# Gaussian dipole tensor and the width fixed by the polarisability

Two dipoles spread over Gaussian profiles interact through a tensor that is finite at every separation, zero included. Its value at zero separation gives the Coulomb self-energy of one such dipole. Identifying this self-energy with the energy of polarisation fixes the width of the profile in terms of the polarisability.

## Statement

### Conventions

Gaussian electrostatic units are used. Two point charges $q$ and $q'$ a distance $r$ apart have the energy $qq'/r$, and a polarisability $\alpha$ is a volume; the corresponding SI polarisability is $4\pi\varepsilon_0\alpha$. The unit tensor is $\mathbf I$, and two vectors written side by side, as in $\mathbf n\mathbf n$, form an outer product. The error function is

$$\operatorname{erf}x=\frac{2}{\sqrt\pi}\int_0^x e^{-t^2}\,dt .$$

A point in space is $\mathbf y$. For two sites $a$ and $b$ at $\mathbf R_a$ and $\mathbf R_b$, the separation is $\mathbf r=\mathbf R_a-\mathbf R_b$, with length $r$ and direction $\mathbf n=\mathbf r/r$. The sign of the dipole tensor $\mathbf T$ is chosen so that $\mathbf T\cdot\boldsymbol\mu$ is the field produced by a dipole $\boldsymbol\mu$.

### Premises

1. The sites are at fixed positions, and their charge densities interact by Coulomb's law in vacuum.

2. Site $a$ carries a dipole $\boldsymbol\mu_a$ spread over a normalised spherical Gaussian $g_a$ of fixed width $s_a>0$. The profile and the charge density are

$$g_a(\mathbf y)=\frac{e^{-y^2/s_a^2}}{\pi^{3/2}s_a^3},\qquad \rho_a(\mathbf y)=-\boldsymbol\mu_a\cdot\nabla g_a(\mathbf y-\mathbf R_a). \tag{1}$$

With this definition the standard deviation of each Cartesian coordinate is $s_a/\sqrt2$.

3. An isolated site responds linearly and isotropically to a static uniform field $\mathbf E$, so that $\boldsymbol\mu_a=\alpha_a\mathbf E$ with $\alpha_a>0$.

4. The energy needed to create the dipole of a site is the Coulomb self-energy of $\rho_a$, with no further contribution, and the dipoles take the values that minimise the total energy.

Premise 4 is a postulate that defines the polarisation model. Results A and B below rest on premises 1 and 2, and results C and D on all four.

### Results

**A. The tensor.** The interaction energy of two sites is

$$U_{ab}=-\boldsymbol\mu_a\cdot\mathbf T_{ab}\cdot\boldsymbol\mu_b,\qquad \mathbf T_{ab}(\mathbf r)=\nabla\nabla\,\frac{\operatorname{erf}(r/s)}{r},\qquad s^2=s_a^2+s_b^2. \tag{2}$$

For $r>0$ and with $x=r/s$,

$$\mathbf T_{ab}=\frac{3f_5(x)\,\mathbf n\mathbf n-f_3(x)\,\mathbf I}{r^3}, \tag{3}$$

where the damping functions are

$$f_3(x)=\operatorname{erf}x-\frac{2x}{\sqrt\pi}e^{-x^2},\qquad f_5(x)=f_3(x)-\frac{4x^3}{3\sqrt\pi}e^{-x^2}. \tag{4}$$

Both rise monotonically from 0 at $x=0$ to 1 as $x\to\infty$.

**B. Zero separation.** The tensor is finite and isotropic at the origin:

$$\mathbf T_{ab}(\mathbf 0)=-\frac{4}{3\sqrt\pi\,s^3}\,\mathbf I. \tag{5}$$

**C. The width.** The self-term $\mathbf T_{aa}(\mathbf 0)$ is Eq. (5) with $s=\sqrt2\,s_a$. It is tied to the polarisability by $-\mathbf T_{aa}(\mathbf 0)=\mathbf I/\alpha_a$, which gives

$$s_a=\left(\sqrt{\frac2\pi}\,\frac{\alpha_a}{3}\right)^{1/3}. \tag{6}$$

**D. Stability.** With the widths (6), any finite set of sites at distinct positions in a uniform field $\mathbf E$ has a unique energy minimum. The dipoles at that minimum solve

$$\boldsymbol\mu_a=\alpha_a\Big(\mathbf E+\sum_{b\ne a}\mathbf T_{ab}\cdot\boldsymbol\mu_b\Big). \tag{7}$$

## Derivation

### 1. The smeared dipole in a potential

The density $\rho_a$ is a derivative of a function that vanishes at infinity, so its total charge is zero. Integration by parts gives its first moment:

$$\int\mathbf y\,\rho_a(\mathbf y)\,d^3y=\boldsymbol\mu_a\int g_a(\mathbf y-\mathbf R_a)\,d^3y=\boldsymbol\mu_a .$$

The vector $\boldsymbol\mu_a$ in Eq. (1) is therefore the dipole moment of the site. In a potential $\phi$ with field $\mathbf E=-\nabla\phi$, the same integration by parts gives the energy

$$\int\rho_a\,\phi\,d^3y=-\boldsymbol\mu_a\cdot\int g_a(\mathbf y-\mathbf R_a)\,\mathbf E(\mathbf y)\,d^3y. \tag{8}$$

A smeared dipole thus couples to the field averaged over its own profile. In a uniform field the energy is $-\boldsymbol\mu_a\cdot\mathbf E$, whatever the width.

### 2. Interaction of two Gaussian charges

Define the Fourier transform by $\hat\rho(\mathbf k)=\int\rho(\mathbf y)e^{-i\mathbf k\cdot\mathbf y}d^3y$. The transform of $1/y$ is $4\pi/k^2$. By the convolution theorem and Parseval's theorem, the Coulomb interaction of two real, smooth, rapidly decaying densities is

$$C[\rho,\rho']=\iint\frac{\rho(\mathbf y)\,\rho'(\mathbf y')}{|\mathbf y-\mathbf y'|}\,d^3y\,d^3y'=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\hat\rho(\mathbf k)^*\,\hat\rho'(\mathbf k). \tag{9}$$

The transform of the profile follows from the one-dimensional Gaussian integral, valid for $w>0$ and real $p$,

$$\int_{-\infty}^{\infty}e^{-u^2/w^2}\,e^{-ipu}\,du=\sqrt\pi\,w\,e^{-p^2w^2/4}. \tag{10}$$

The profile $g_a$ is a product of three such Gaussians with $w=s_a$, so $\hat g_a(\mathbf k)=e^{-k^2s_a^2/4}$. Moving its centre to $\mathbf R_a$ multiplies the transform by $e^{-i\mathbf k\cdot\mathbf R_a}$.

Let $v$ be the interaction energy of two unit charges with profiles $g_a$ and $g_b$, centred at $\mathbf R_a$ and $\mathbf R_b$. Equation (9) gives

$$v(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2(s_a^2+s_b^2)/4}\,e^{i\mathbf k\cdot\mathbf r}. \tag{11}$$

The exponents of the two transforms add, so the widths enter through the single combination $s^2=s_a^2+s_b^2$.

The average of $e^{i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf k$ is $\sin(kr)/(kr)$, and the volume element contributes $4\pi k^2\,dk$. Hence $v$ is spherically symmetric, and

$$r\,v(r)=\frac2\pi\int_0^\infty e^{-k^2s^2/4}\,\frac{\sin kr}{k}\,dk .$$

The Gaussian factor makes this integral and its derivatives with respect to $r$ converge uniformly, which permits differentiation under the integral sign:

$$\frac{d(rv)}{dr}=\frac2\pi\int_0^\infty e^{-k^2s^2/4}\cos kr\,dk=\frac{2}{\sqrt\pi\,s}\,e^{-r^2/s^2}.$$

The last integral is one half of Eq. (10) with $w=2/s$ and $p=r$. Since $rv$ vanishes at $r=0$, integration from 0 to $r$ yields

$$v(r)=\frac{\operatorname{erf}(r/s)}{r}. \tag{12}$$

### 3. From charges to dipoles

The profile $g_a(\mathbf y-\mathbf R_a)$ depends on the difference of its two arguments, so a derivative with respect to $\mathbf y$ is minus the derivative with respect to $\mathbf R_a$. The density in Eq. (1) can therefore be written as

$$\rho_a(\mathbf y)=(\boldsymbol\mu_a\cdot\nabla_{\mathbf R_a})\,g_a(\mathbf y-\mathbf R_a).$$

The Coulomb interaction (9) is linear in each density. The derivatives with respect to the two centres can be taken outside the integral, again because of the Gaussian factor in Eq. (11). This gives

$$U_{ab}=C[\rho_a,\rho_b]=(\boldsymbol\mu_a\cdot\nabla_{\mathbf R_a})(\boldsymbol\mu_b\cdot\nabla_{\mathbf R_b})\,v(|\mathbf R_a-\mathbf R_b|).$$

On a function of $\mathbf r=\mathbf R_a-\mathbf R_b$, the operator $\nabla_{\mathbf R_a}$ acts as $\nabla$ and $\nabla_{\mathbf R_b}$ acts as $-\nabla$, where $\nabla$ now refers to $\mathbf r$. Therefore

$$U_{ab}=-\boldsymbol\mu_a\cdot(\nabla\nabla v)\cdot\boldsymbol\mu_b ,$$

which, with Eq. (12), is Eq. (2). This holds for every $\boldsymbol\mu_a$, so comparison with Eq. (8) shows that $\mathbf T_{ab}\cdot\boldsymbol\mu_b$ is the field of dipole $b$ averaged over the profile of site $a$. The tensor is symmetric and even in $\mathbf r$, so $\mathbf T_{ba}=\mathbf T_{ab}$.

### 4. Explicit form of the tensor

For $r>0$, $\nabla r=\mathbf n$ and $\nabla\mathbf n=(\mathbf I-\mathbf n\mathbf n)/r$. Applying the gradient twice to a radial function gives

$$\nabla\nabla v=v''\,\mathbf n\mathbf n+\frac{v'}{r}\,(\mathbf I-\mathbf n\mathbf n). \tag{13}$$

The tensor thus has the principal value $T_\parallel=v''$ along the line of centres and the doubly degenerate value $T_\perp=v'/r$ across it.

The first derivative of Eq. (12) is

$$v'=-\frac{\operatorname{erf}x}{r^2}+\frac{2}{\sqrt\pi}\,\frac{e^{-x^2}}{s\,r}=-\frac{f_3(x)}{r^2}.$$

When $f_3$ is differentiated, the derivative of the error function cancels one of the two terms from the product rule:

$$\frac{df_3}{dx}=\frac{2}{\sqrt\pi}e^{-x^2}-\frac{2}{\sqrt\pi}(1-2x^2)e^{-x^2}=\frac{4x^2}{\sqrt\pi}e^{-x^2}.$$

Using $dx/dr=x/r$, the second derivative is

$$v''=\frac{2f_3}{r^3}-\frac{x}{r^3}\frac{df_3}{dx}=\frac{1}{r^3}\left(2f_3-\frac{4x^3}{\sqrt\pi}e^{-x^2}\right).$$

By the definition of $f_5$ in Eq. (4), the bracket equals $3f_5-f_3$. The principal values are therefore

$$T_\parallel=\frac{3f_5-f_3}{r^3},\qquad T_\perp=-\frac{f_3}{r^3}. \tag{14}$$

In Eq. (13) the coefficient of $\mathbf n\mathbf n$ is $T_\parallel-T_\perp=3f_5/r^3$ and that of $\mathbf I$ is $T_\perp$. This proves Eq. (3).

The derivative of the second damping function is

$$\frac{df_5}{dx}=\frac{4x^2}{\sqrt\pi}e^{-x^2}-\frac{4}{3\sqrt\pi}(3x^2-2x^4)e^{-x^2}=\frac{8x^4}{3\sqrt\pi}e^{-x^2}.$$

Both functions vanish at $x=0$ and have positive derivatives for $x>0$. Both tend to 1 as $x\to\infty$, because $\operatorname{erf}x\to1$ and the Gaussian terms in Eq. (4) vanish. This completes result A.

Setting $f_3=f_5=1$ gives the point-dipole tensor $(3\mathbf n\mathbf n-\mathbf I)/r^3$, with principal values $2/r^3$ and $-1/r^3$. From Eq. (14), smearing reduces these by the fractions

$$\delta_\perp=1-\frac{T_\perp}{-1/r^3}=1-f_3,\qquad \delta_\parallel=1-\frac{T_\parallel}{2/r^3}=\delta_\perp+\frac{2x^3}{\sqrt\pi}e^{-x^2}. \tag{15}$$

Hence $\delta_\parallel>\delta_\perp>0$ at every finite $r>0$.

### 5. The tensor at zero separation

Integrating the exponential series term by term gives

$$\operatorname{erf}x=\frac{2}{\sqrt\pi}\left(x-\frac{x^3}{3}+\frac{x^5}{10}-\dots\right),$$

which converges for all $x$. Division by $r$ leaves a power series in $r^2$:

$$v=\frac{2}{\sqrt\pi\,s}\left(1-\frac{r^2}{3s^2}+\frac{r^4}{10s^4}-\dots\right).$$

Since $r^2$ is a polynomial in the Cartesian components of $\mathbf r$, the function $v$ is smooth at the origin and can be differentiated term by term. With $\nabla\nabla r^2=2\mathbf I$ and $\nabla\nabla r^4=4r^2\mathbf I+8\mathbf r\mathbf r$,

$$\mathbf T_{ab}=-\frac{4}{3\sqrt\pi\,s^3}\,\mathbf I+\frac{4}{5\sqrt\pi\,s^5}\left(r^2\mathbf I+2\mathbf r\mathbf r\right)+O(r^4). \tag{16}$$

Setting $\mathbf r=\mathbf 0$ proves result B. The negative sign means that the averaged field of a dipole on a concentric site points against that dipole.

The trace gives a second route to the coefficient. From Eqs. (14) and (4),

$$T_\parallel+2T_\perp=\frac{3(f_5-f_3)}{r^3}=-4\pi\,\frac{e^{-r^2/s^2}}{\pi^{3/2}s^3},$$

which is Poisson's equation for a unit Gaussian charge of width $s$. At the origin, spherical symmetry makes the three principal values equal. Each is then one third of the trace $-4/(\sqrt\pi\,s^3)$, in agreement with Eq. (5).

### 6. Self-energy and width

The Coulomb self-energy of a density is one half of its interaction with itself, since the double integral in Eq. (9) counts every pair of charge elements twice. Both densities in that integral now have the width $s_a$, so the combined width is $s=\sqrt2\,s_a$ and $s^3=2\sqrt2\,s_a^3$. Equations (2) and (5) give

$$W_a=\tfrac12\,C[\rho_a,\rho_a]=-\tfrac12\,\boldsymbol\mu_a\cdot\mathbf T_{aa}(\mathbf 0)\cdot\boldsymbol\mu_a=\tfrac12\,\kappa_a\,\mu_a^2, \tag{17}$$

with the stiffness

$$\kappa_a=\frac{4}{3\sqrt\pi\cdot2\sqrt2\,s_a^3}=\sqrt{\frac2\pi}\,\frac{1}{3s_a^3}. \tag{18}$$

The same value follows directly from Eq. (9). The transform of the dipole density is

$$\hat\rho_a(\mathbf k)=-i\,(\mathbf k\cdot\boldsymbol\mu_a)\,e^{-k^2s_a^2/4}\,e^{-i\mathbf k\cdot\mathbf R_a}, \tag{19}$$

and the average of $(\mathbf k\cdot\boldsymbol\mu_a)^2$ over directions is $k^2\mu_a^2/3$. Hence

$$W_a=\frac{\mu_a^2}{3\pi}\int_0^\infty k^2e^{-k^2s_a^2/2}\,dk=\frac{\mu_a^2}{3\sqrt{2\pi}\,s_a^3},$$

which equals $\tfrac12\kappa_a\mu_a^2$.

By premise 4 and Eq. (8), an isolated site in a uniform field has the energy

$$U=\tfrac12\,\kappa_a\,\mu_a^2-\boldsymbol\mu_a\cdot\mathbf E .$$

Because $\kappa_a>0$, this has a single minimum, at $\boldsymbol\mu_a=\mathbf E/\kappa_a$. Premise 3 requires the same dipole to be $\alpha_a\mathbf E$ for every field. Therefore $\kappa_a=1/\alpha_a$, that is,

$$-\mathbf T_{aa}(\mathbf 0)=\frac{\mathbf I}{\alpha_a},\qquad \sqrt{\frac2\pi}\,\frac{1}{3s_a^3}=\frac{1}{\alpha_a}. \tag{20}$$

The positive root for $s_a$ is Eq. (6), which proves result C. The coefficient of $\alpha_a^{1/3}$ in Eq. (6) is 0.6431. The combined width of a pair becomes

$$s=\left(\frac13\sqrt{\frac2\pi}\right)^{1/3}\left(\alpha_a^{2/3}+\alpha_b^{2/3}\right)^{1/2},$$

so the tensor is determined by the separation and the two polarisabilities, with no adjustable length.

### 7. Stability of coupled sites

For a finite set of sites, the total energy is the sum of the self-energies, the pair interactions and the couplings to the applied field. Equation (20) allows the self-energies to be written in the same form as the pair terms:

$$U=\tfrac12\sum_{a,b}\boldsymbol\mu_a\cdot\mathbf A_{ab}\cdot\boldsymbol\mu_b-\sum_a\boldsymbol\mu_a\cdot\mathbf E,\qquad \mathbf A_{aa}=\frac{\mathbf I}{\alpha_a},\quad \mathbf A_{ab}=-\mathbf T_{ab}\ \ (a\ne b). \tag{21}$$

Every term of the double sum, diagonal or not, equals $C[\rho_a,\rho_b]$. The double sum is therefore $C[\rho,\rho]$ for the total density $\rho=\sum_a\rho_a$. By Eqs. (9) and (19),

$$\sum_{a,b}\boldsymbol\mu_a\cdot\mathbf A_{ab}\cdot\boldsymbol\mu_b=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|S(\mathbf k)|^2\ge0,$$

where

$$S(\mathbf k)=\sum_a(\mathbf k\cdot\boldsymbol\mu_a)\,e^{-k^2s_a^2/4}\,e^{-i\mathbf k\cdot\mathbf R_a}.$$

To show that the inequality is strict, suppose that the integral vanishes while some dipoles are nonzero. The function $S$ is continuous, so it must then vanish for all $\mathbf k$. Discard the sites with zero dipole. Choose a unit vector $\mathbf e$ such that every remaining $\mathbf e\cdot\boldsymbol\mu_a$ is nonzero and all the projections $\mathbf e\cdot\mathbf R_a$ differ. Such a vector exists because the positions are distinct, so that the excluded directions lie in finitely many planes.

Let $s_0$ be the smallest width among the remaining sites. Put $\mathbf k=t\mathbf e$ and multiply $S=0$ by $e^{t^2s_0^2/4}/t$. As $t\to\infty$, the terms with widths larger than $s_0$ tend to zero. The sum of the other terms,

$$Q(t)=\sum_{a:\;s_a=s_0}(\mathbf e\cdot\boldsymbol\mu_a)\,e^{-it\,\mathbf e\cdot\mathbf R_a},$$

must then tend to zero as well, and so must the mean of $|Q|^2$ over $0\le t\le L$ as $L\to\infty$. But the cross terms in $|Q|^2$ oscillate with nonzero frequencies and average to zero, so this mean tends to the positive sum of the $(\mathbf e\cdot\boldsymbol\mu_a)^2$ over the sites in $Q$. This is a contradiction.

The symmetric matrix $\mathbf A$ is thus positive definite, and the energy (21) has a unique minimum. Setting its gradient with respect to $\boldsymbol\mu_a$ to zero gives

$$\frac{\boldsymbol\mu_a}{\alpha_a}-\sum_{b\ne a}\mathbf T_{ab}\cdot\boldsymbol\mu_b=\mathbf E,$$

which is Eq. (7). This proves result D.

### 8. Two like sites

Take two sites with the same polarisability $\alpha$. Equation (6) and $s=\sqrt2\,s_a$ give $s^3=4\alpha/(3\sqrt\pi)$. The components along and across the line of centres decouple. For a principal direction $j$, which stands for $\parallel$ or $\perp$, Eq. (7) reads

$$\mu_a=\alpha\,(E+T_j\,\mu_b),\qquad \mu_b=\alpha\,(E+T_j\,\mu_a).$$

The corresponding block of $\mathbf A$ has the eigenvalue $1/\alpha-T_j$ for equal dipoles and $1/\alpha+T_j$ for opposite dipoles. By result D both are positive, so $|\alpha T_j|<1$ for every $r>0$. Adding the two equations gives the polarisability of the pair:

$$\alpha_j^{\mathrm{pair}}=\frac{\mu_a+\mu_b}{E}=\frac{2\alpha}{1-\alpha T_j}. \tag{22}$$

It tends to $2\alpha$ as $r\to\infty$. As $r\to0$, Eq. (5) gives $\alpha T_j\to-1$, and the pair polarisability tends to $\alpha$ in both directions.

For point dipoles with the same $\alpha$, the axial value is $T_\parallel=2/r^3$, and the eigenvalue $1/\alpha-T_\parallel$ passes through zero at

$$r_c=(2\alpha)^{1/3}. \tag{23}$$

Their axial pair polarisability diverges at $r_c$, and for $r<r_c$ their energy has no lower bound. The Gaussian pair has a finite polarisability at every separation.

## Numerical illustration: an O–O contact

Model an O–O contact in a gate oxide by two like polarisable sites in vacuum, with no other atoms included. The separation $r$ = 2.75 Å and the polarisability $\alpha$ = 1.5 Å³ of each site are assumed parameters, and the results below belong to this model.

Equation (6) gives the width $s_a$ = 0.736 Å, and the combined width is $s$ = 1.041 Å. With this $s$, Eq. (5) gives the self-term $-T_{aa}(0)$ = 0.667 Å⁻³, which equals $1/\alpha$. The reduced separation is $x$ = 2.641, at which Eq. (4) gives $f_3$ = 0.9970 and $f_5$ = 0.9841. Equations (14) and (22) then yield the following values.

| Quantity | Gaussian dipoles | Point dipoles |
|---|---|---|
| $T_\parallel$ (Å⁻³) | 0.09402 | 0.09617 |
| $T_\perp$ (Å⁻³) | −0.04794 | −0.04808 |
| $\alpha_\parallel^{\mathrm{pair}}$ (Å³) | 3.4925 | 3.5057 |
| $\alpha_\perp^{\mathrm{pair}}$ (Å³) | 2.7987 | 2.7982 |

By Eq. (15), smearing weakens the coupling by 2.2 % along the contact and by 0.30 % across it. Mutual induction raises the axial polarisability above the uncoupled value $2\alpha$ = 3.0 Å³ and lowers the transverse one below it. The anisotropy $\alpha_\parallel^{\mathrm{pair}}-\alpha_\perp^{\mathrm{pair}}$ is 0.694 Å³ for Gaussian dipoles and 0.708 Å³ for point dipoles.

If the same two sites are brought together to $r_c$ = 1.44 Å, where the axial polarisability of the point-dipole pair diverges, the Gaussian pair has $\alpha T_\parallel$ = 0.280 and the finite axial polarisability 4.17 Å³.

The pair polarisability of Eq. (22) is plotted against the separation for two Gaussian dipoles with $\alpha$ = 1.5 Å³. Both components start from $\alpha$ at zero separation and approach $2\alpha$ at large $r$, the axial one from above and the transverse one from below. The axial component passes smoothly through $r_c$, where that of point dipoles diverges, and has only a finite maximum.

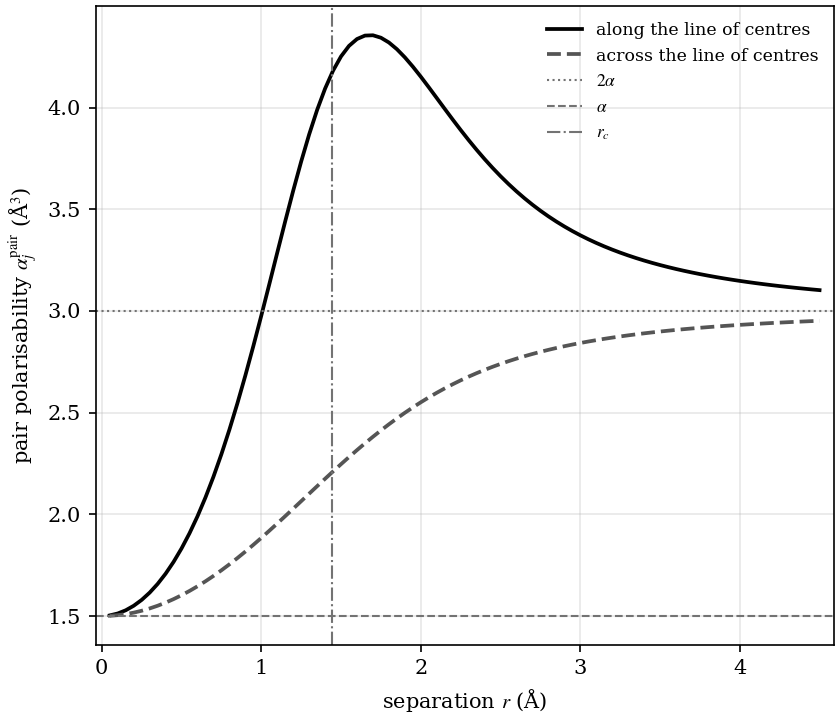

